# Scale anomaly of the two-dimensional contact interaction

## Premises

A particle of mass $\mu$ moves in a plane. For two particles, $\mu$ is the reduced mass and $\mathbf r$ the relative coordinate. The inner product of $L^2(\mathbb R^2)$ is antilinear in its first argument, and $\gamma$ is Euler's constant. A contact interaction is defined by two premises: the Hamiltonian is self-adjoint, and it acts as

$$T=-\frac{\hbar^2}{2\mu}\nabla^2$$

on smooth functions whose compact support excludes the origin. The restriction of $T$ to these functions is called $T_0$.

Introduce the dilation generator $D$ and the size operator $Q$:

$$D=\tfrac12(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)=-i\hbar G,\qquad G=1+r\partial_r,\qquad Q=\tfrac12\mu r^2 .$$

The product rule gives $TG=(G+2)T$, $GQ=Q(G+2)$ and $\nabla^2(r^2\psi)=r^2\nabla^2\psi+4G\psi$. As differential expressions at $r>0$, therefore,

$$[D,T]=2i\hbar T,\qquad [D,Q]=-2i\hbar Q,\qquad [Q,T]=i\hbar D. \tag{1}$$

These are the commutation relations of the Lie algebra of $SO(2,1)$. For them to describe a symmetry of a Hamiltonian, the dilations generated by $D$ must also preserve its domain.

## The self-adjoint extensions

The adjoint $T_0^\dagger$ acts as $T$ on all $\psi\in L^2$ for which $T\psi$, taken as a distribution on $r>0$, is in $L^2$. Its deficiency subspaces consist of the square-integrable solutions of $\nabla^2\psi=q^2\psi$ with $q=e^{\mp i\pi/4}/r_0$, where $r_0$ is an arbitrary reference length.

For angular momentum $\hbar j$, the solution that decays at infinity is $K_{|j|}(qr)e^{ij\theta}$, with $K$ the modified Bessel function. For $j\neq0$ it grows as $r^{-|j|}$ at the origin and is not square-integrable with the measure $r\,dr$. For $j=0$,

$$K_0(qr)=-\ln\frac{qr}{2}-\gamma+O(r^2\ln r), \tag{2}$$

which is square-integrable. The deficiency indices are thus $(1,1)$.

By von Neumann's decomposition, a function in the domain of $T_0^\dagger$ is a combination of the two functions $K_0(qr)$ plus an element of the domain of the closure of $T_0$. The graph norm of $T_0$ is equivalent to the Sobolev $H^2$ norm, which in two dimensions bounds the supremum norm, so that element is continuous and vanishes at the origin. Hence

$$\psi=A\ln\frac{r}{r_0}+B+o(1),\qquad r\to0, \tag{3}$$

where $(A,B)$ takes all values in $\mathbb C^2$.

Elements of the closure's domain contribute nothing to $\langle\phi|T\psi\rangle-\langle T\phi|\psi\rangle$. For the remaining parts, apply Green's identity outside a small circle of radius $r$. The boundary term is $(\hbar^2/2\mu)\,2\pi r\,(\phi^*\partial_r\psi-\psi\,\partial_r\phi^*)$. The logarithms cancel in it, and the limit $r\to0$ is

$$W(\phi,\psi)\equiv\langle\phi|T\psi\rangle-\langle T\phi|\psi\rangle=\frac{\pi\hbar^2}{\mu}\left(B_\phi^*A_\psi-A_\phi^*B_\psi\right). \tag{4}$$

The domains of the self-adjoint extensions are the maximal subspaces on which $W$ vanishes. It does not vanish on all of $\mathbb C^2$, and it vanishes on a complex line through $(A,B)$ if and only if $B^*A$ is real. The line $A=0$ gives functions regular at the origin and the free Hamiltonian. On every other admissible line $B/A$ is real and can be written as $-\ln(a/r_0)$ with a unique $a>0$. This gives the domain

$$\mathcal D_a:\qquad \psi=A\ln\frac ra+o(1), \tag{5}$$

with $A$ arbitrary. Call the corresponding Hamiltonian $H_a$. The reference length has dropped out, and each interacting extension is labelled by a length $a$, the two-dimensional scattering length.

## Bound state and phase shift

At energy $-\hbar^2\kappa^2/2\mu$ with $\kappa>0$, the same integrability argument leaves the single solution $K_0(\kappa r)$. By (2) it behaves as $-\ln(\kappa e^{\gamma}r/2)$, so it satisfies (5) if and only if $\kappa=2e^{-\gamma}/a$. For every $a$ there is therefore one negative eigenvalue,

$$E_b=-\frac{2\hbar^2e^{-2\gamma}}{\mu a^2},\qquad \psi_b=\frac{\kappa}{\sqrt\pi}K_0(\kappa r). \tag{6}$$

The normalisation follows from $\int_0^\infty K_0(s)^2s\,ds=\tfrac12$.

At energy $E=\hbar^2k^2/2\mu>0$, the waves with $j\ne0$ must be regular and have no phase shift. The s-wave is

$$\psi_k=\cos\delta_0\,J_0(kr)-\sin\delta_0\,Y_0(kr),$$

which behaves at large $r$ as $\sqrt{2/\pi kr}\,\cos(kr-\pi/4+\delta_0)$ and thereby defines $\delta_0$ modulo $\pi$. At small $r$, $J_0\to1$ and $Y_0=(2/\pi)[\ln(kr/2)+\gamma]+o(1)$. Condition (5) requires the resulting linear function of $\ln r$ to vanish at $r=a$:

$$\cot\delta_0=\frac2\pi\left(\ln\frac{ka}{2}+\gamma\right)=\frac2\pi\ln\frac k\kappa=\frac1\pi\ln\frac{E}{|E_b|}. \tag{7}$$

## Dilations change the domain

For $\lambda>0$ define the unitary dilation

$$(S_\lambda\psi)(\mathbf r)=\lambda^{-1}\psi(\mathbf r/\lambda),\qquad S_\lambda=e^{-iD\ln\lambda/\hbar}.$$

The chain rule gives $S_\lambda TS_\lambda^{-1}=\lambda^2T$, the finite form of the first relation in (1). The condition $A=0$ is preserved, so the free Hamiltonian obeys this relation as an operator identity.

A function in $\mathcal D_a$, however, is mapped to one that behaves as $(A/\lambda)\ln(r/\lambda a)$. Thus

$$S_\lambda\mathcal D_a=\mathcal D_{\lambda a},\qquad S_\lambda H_aS_\lambda^{-1}=\lambda^2H_{\lambda a}. \tag{8}$$

For $\lambda\neq1$, $H_{\lambda a}$ differs from $H_a$, since their eigenvalues (6) differ. Dilations carry one interacting Hamiltonian into another and are a symmetry of none. This is the scale anomaly: the differential expression is scale covariant, but none of its interacting self-adjoint realisations is.

## The anomalous commutator

Take s-wave functions $\phi,\psi\in\mathcal D_a$ that are smooth at $r>0$, decay rapidly with their derivatives, and near the origin have the form $f(r^2)\ln r+g(r^2)$ with smooth $f$ and $g$. The operators $G$ and $T$ preserve this form, but

$$G\left[A\ln\frac ra\right]=A\ln\frac ra+A .$$

So $G$ maps $(A,B)$ to $(A,B+A)$, and $D\psi$ lies outside $\mathcal D_a$ unless $A=0$. The product $H_aD$ is then undefined on $\psi$, and we define the commutator as a sesquilinear form:

$$\langle\phi|[D,H_a]|\psi\rangle\equiv\langle D\phi|T\psi\rangle-\langle T\phi|D\psi\rangle=i\hbar\left(\langle G\phi|T\psi\rangle+\langle T\phi|G\psi\rangle\right).$$

Since $W(\phi,\psi)=0$, equation (4) gives $W(G\phi,\psi)=(\pi\hbar^2/\mu)A_\phi^*A_\psi$. Together with $TG=(G+2)T$ this yields

$$\langle G\phi|T\psi\rangle=\langle GT\phi|\psi\rangle+2\langle T\phi|\psi\rangle+\frac{\pi\hbar^2}{\mu}A_\phi^*A_\psi .$$

Integration by parts gives $\langle GT\phi|\psi\rangle=-\langle T\phi|G\psi\rangle$, because its boundary term is of order $r^2\ln^2r$ and tends to zero. Therefore

$$\langle\phi|[D,H_a]|\psi\rangle=i\hbar\left(2\langle\phi|H_a|\psi\rangle+\frac{\pi\hbar^2}{\mu}A_\phi^*A_\psi\right). \tag{9}$$

For states with $A=0$ the right side reduces to $2i\hbar\langle\phi|H_a|\psi\rangle$. For $\phi=\psi=\psi_b$, on the other hand, $|A|^2=\kappa^2/\pi$, and the right side is $i\hbar(2E_b+\hbar^2\kappa^2/\mu)=0$ although $\langle H_a\rangle\neq0$. No constant makes $[D,H_a]$ proportional to $H_a$ in both cases.

The other two relations in (1) acquire no boundary term, since $Q\psi$ has $A=B=0$. The operators $H_a$, $D$ and $Q$ thus fail to close into the algebra (1) through the last term of (9), and the $SO(2,1)$ symmetry is broken.

## Breathing in a harmonic trap

Add an isotropic trap of angular frequency $\omega$, so that $H=H_a+\omega^2Q$. The potential is bounded near the origin and leaves condition (5) unchanged. For a finite superposition of s-wave eigenstates with mean energy $\bar E$, the Schrödinger equation with (1) and (9) gives

$$\frac{d\langle Q\rangle}{dt}=\langle D\rangle,\qquad \frac{d\langle D\rangle}{dt}=2\langle H_a\rangle-2\omega^2\langle Q\rangle+\frac{\pi\hbar^2}{\mu}|A(t)|^2 .$$

Substituting $\langle H_a\rangle=\bar E-\omega^2\langle Q\rangle$, we obtain

$$\frac{d^2\langle Q\rangle}{dt^2}+4\omega^2\langle Q\rangle=2\bar E+\frac{\pi\hbar^2}{\mu}|A(t)|^2. \tag{10}$$

For the free extension $A=0$, and the size oscillates at $2\omega$ whatever the amplitude. For $H_a$ the frequencies follow from the spectrum.

Put $\ell^2=\hbar/\mu\omega$, $x=r^2/\ell^2$, $E=\hbar\omega(1-2z)$ and $\psi=e^{-x/2}u(x)$. The s-wave eigenvalue equation becomes Kummer's equation,

$$xu''+(1-x)u'-zu=0 .$$

The solution that gives a normalisable $\psi$ is Tricomi's function $U(z,1,x)$. For $z=0,-1,-2,\dots$ it is a polynomial with $A=0$ and $B\ne0$, which violates (5). For other $z$,

$$\Gamma(z)\,U(z,1,x)=-\left[\ln x+\Psi(z)+2\gamma\right]+o(1),$$

where $\Psi=\Gamma'/\Gamma$ is the digamma function. Condition (5) requires the bracket to vanish at $x=a^2/\ell^2$. With (6), this reads

$$\Psi(z)=-\ln\frac{a^2}{\ell^2}-2\gamma=\ln\frac{|E_b|}{2\hbar\omega}. \tag{11}$$

The function $\Psi$ increases from $-\infty$ to $+\infty$ on $(0,\infty)$ and between any two neighbouring poles. The two lowest s-wave levels $E_0$ and $E_1$ therefore belong to roots $z_0>0$ and $-1<z_1<0$. The recurrence $\Psi(z_1+1)=\Psi(z_1)+1/z_1$ shows that $\Psi(z_1+1)<\Psi(z_0)$, so $z_1+1<z_0$. The breathing frequency of a superposition of these two levels is consequently

$$\Omega=\frac{E_1-E_0}{\hbar}=2\omega\,(z_0-z_1)>2\omega \tag{12}$$

for every finite $a$.

To find the amplitude of this motion, apply (4) to normalised eigenfunctions $\tilde\psi$ and $\psi$ belonging to lengths $\tilde a$ and $a$. The trap potential cancels, leaving

$$(E-\tilde E)\langle\tilde\psi|\psi\rangle=\frac{\pi\hbar^2}{\mu}\tilde A^*A\,\ln\frac{a}{\tilde a}.$$

Letting $\tilde a\to a$ and differentiating (11) gives, for level $n$,

$$C_n\equiv\frac{\pi\hbar^2}{\mu}|A_n|^2=\frac{dE_n}{d\ln a}=\frac{4\hbar\omega}{\Psi'(z_n)}. \tag{13}$$

Choose the phases so that $A_n>0$. Applying (10) to each eigenstate, and then to the oscillating part of their superposition, gives the matrix elements

$$Q_{nn}=\frac{2E_n+C_n}{4\omega^2},\qquad Q_{10}=-\frac{\sqrt{C_0C_1}}{\Omega^2-4\omega^2}. \tag{14}$$

The state that starts as $(\psi_0+\psi_1)/\sqrt2$ therefore breathes according to

$$\langle r^2\rangle(t)=\frac{Q_{00}+Q_{11}}{\mu}+\frac{2Q_{10}}{\mu}\cos\Omega t. \tag{15}$$

## Illustration: a quasi-two-dimensional lithium-6 gas

Take as a model gas two lithium-6 atoms, each of mass $m$ = 6.015 amu, in a trap with $\omega/2\pi$ = 1000 Hz. They occupy the antisymmetric combination of two internal states, so Fermi statistics allows a relative s-wave. We assume that the axial motion is frozen in its ground state and that the interaction in the plane is given by (5), with an assumed scattering length $a$ = 10 µm. The results are those of this model.

In a harmonic trap the centre of mass $\mathbf R$ separates from the relative motion, which has $\mu=m/2$ and $\ell$ = 1.83 µm. Equation (6) gives $|E_b|/2\pi\hbar$ = 21.2 Hz, and the right side of (11) equals −4.55. Equations (11) and (13) then give:

| Level $n$ | $z_n$ | $E_n/\hbar\omega$ | $C_n/\hbar\omega$ |
|---|---|---|---|
| 0 | 0.2326 | 0.5348 | 0.203 |
| 1 | −0.8169 | 2.634 | 0.123 |

By (15), $\langle r^2\rangle$ oscillates about 5.60 µm² with an amplitude of 2.61 µm². Its frequency is $\Omega/2\pi$ = 2099 Hz, which lies 4.95 per cent above the scale-invariant value $2\omega/2\pi$.

The breathing frequency $\Omega/2\pi$ from (11) and (12) is plotted against the scattering length $a$ for the same two atoms, with the trap held at $\omega/2\pi$ = 1000 Hz. It lies above the scale-invariant value of 2000 Hz throughout and rises steeply as $a$ decreases towards $\ell$. At large $a$ the anomalous shift fades only slowly, because $a$ enters (11) through a logarithm.

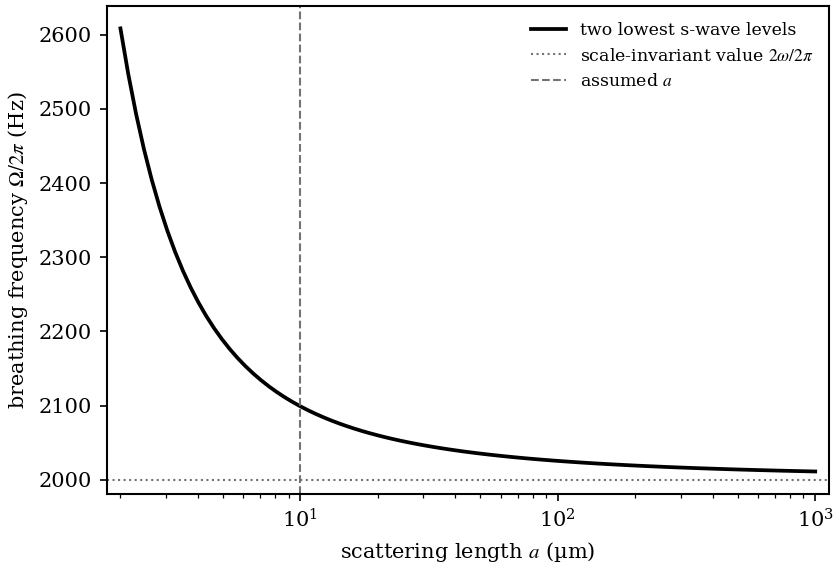

The size of the cloud is $r_1^2+r_2^2=2R^2+r^2/2$. The centre of mass has no contact interaction, so its contribution obeys (10) with $A=0$ and oscillates at $2\omega$. When both contributions are excited, the anomaly appears as a beat in the size of the cloud, with period $2\pi/(\Omega-2\omega)$ = 10.1 ms.